An electron tunnelling through a small junction suddenly changes the charge on its capacitance $C$. If a resistor $R$ connects the junction to the voltage source, this kick gives the circuit an energy that averages $e^2/2C$. At zero temperature and high bias $V$, the current $I$ therefore approaches the offset law $R_T I = V - V_0$, where $R_T$ is the tunnel resistance and $V_0 = e/2C \approx 80$ µV for the model value $C = 1$ fF. Which $R$ brings the junction closest to this law?

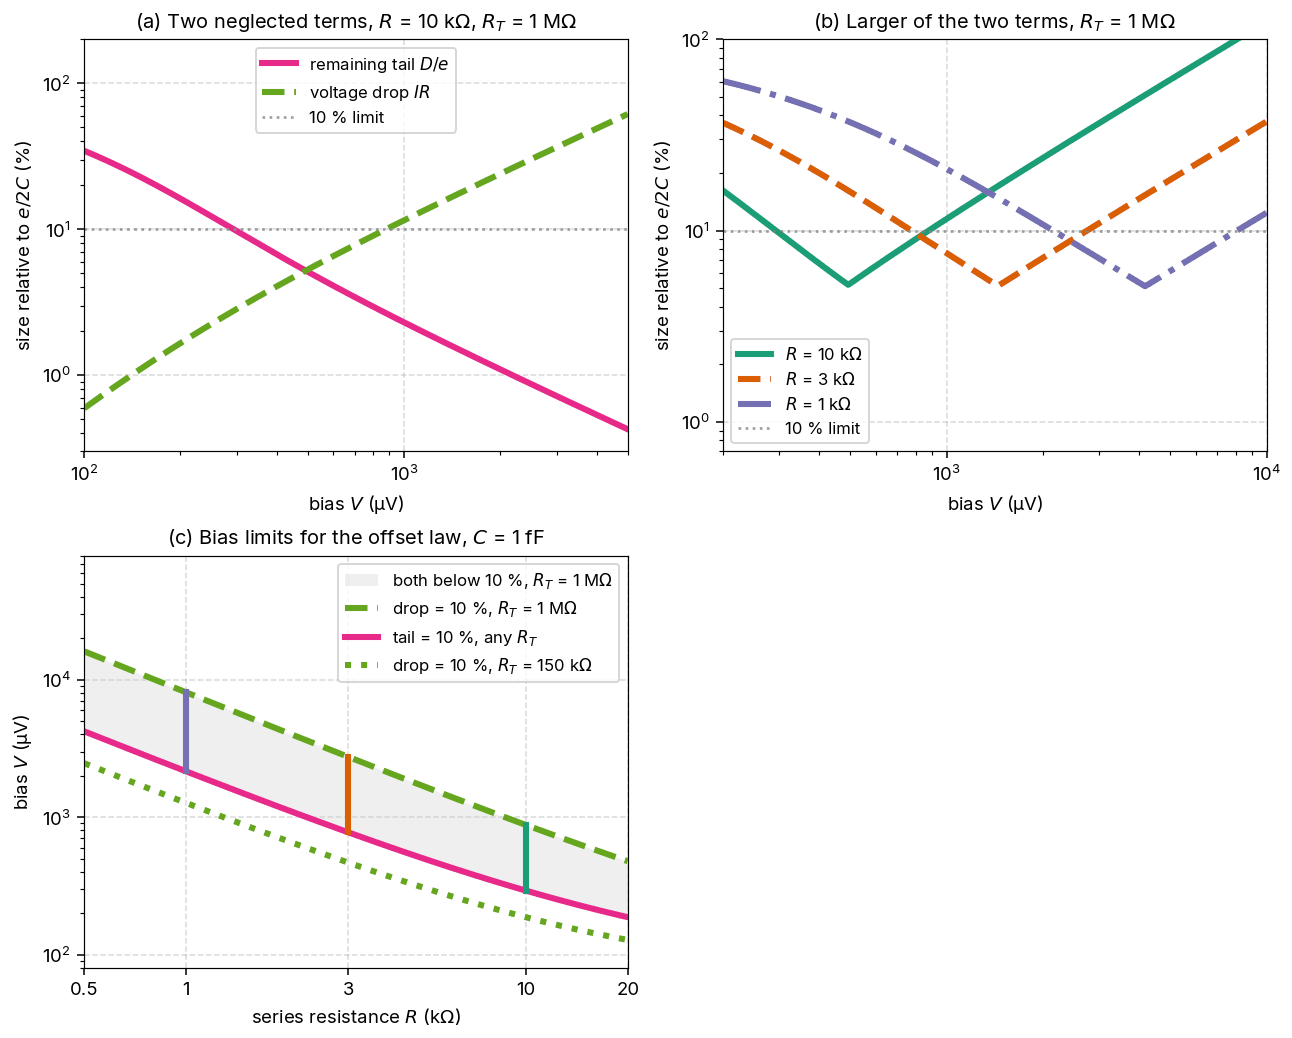

**Two errors.** The source supplies only $eV$ per electron, so events that would give the circuit more are forbidden. This leaves a tail, which shrinks as $V$ grows. A smaller $R$ keeps the mean energy but spreads it into rarer, larger portions, on the scale $\hbar/RC$, so the tail lasts longer. The second error is the voltage drop $IR$, estimated here from the mean current. It grows with both $V$ and $R$. Once $V$ is well above both $V_0$ and $\hbar/(eRC)$, their sizes relative to $V_0$ are

$$t \approx \frac{R_K}{\pi^2 R}\,\frac{V_0}{V}, \qquad d \approx \frac{R}{R_T}\,\frac{V}{V_0},$$

with $R_K = h/e^2 = 25.8$ kΩ and $\hbar = h/2\pi$. Hence one curve falls and the other rises in (a). They shift the current in opposite directions, so their sum could vanish while neither is small. Panel (b) therefore plots the larger one.

**What $R$ can change.** Both expressions contain only the product $RV$. A smaller $R$ moves the corner in (b) to higher bias. Its height follows from multiplying the two errors:

$$t\,d \approx \frac{R_K}{\pi^2 R_T}.$$

Neither $R$ nor $V$ remains. At the corner $t = d \approx \sqrt{0.0258}/\pi \approx 5.1\,\%$ for $R_T = 1$ MΩ, whichever resistor is used. Compare the three corners.

**Choosing a resistor.** Follow the lowest curve in (b) from left to right. First 10 kΩ is best, then 3 kΩ, then 1 kΩ. The two crossings where the lead changes hands are the biases at which to swap resistors. Both lie below the dotted line, so the set covers one unbroken range within the 10 % limit. The vertical bars in (c) show the same thing: each overlaps the next in bias.

The overlap is narrow for a reason. Setting $t$ and then $d$ to 10 % gives window ends in the ratio $0.01\,\pi^2 R_T/R_K \approx 3.8$, only a little more than the steps between the resistors. Towards large $R$ the grey strip narrows, because its lower edge comes close to $V_0$ and the simple form of $t$ becomes too small.

**What $R$ cannot repair.** For $R_T = 150$ kΩ the same estimate puts the corner at 13 %. In (c), the dotted upper limit accordingly runs below the magenta lower limit throughout. There, a better junction is needed: one with a larger $R_T$.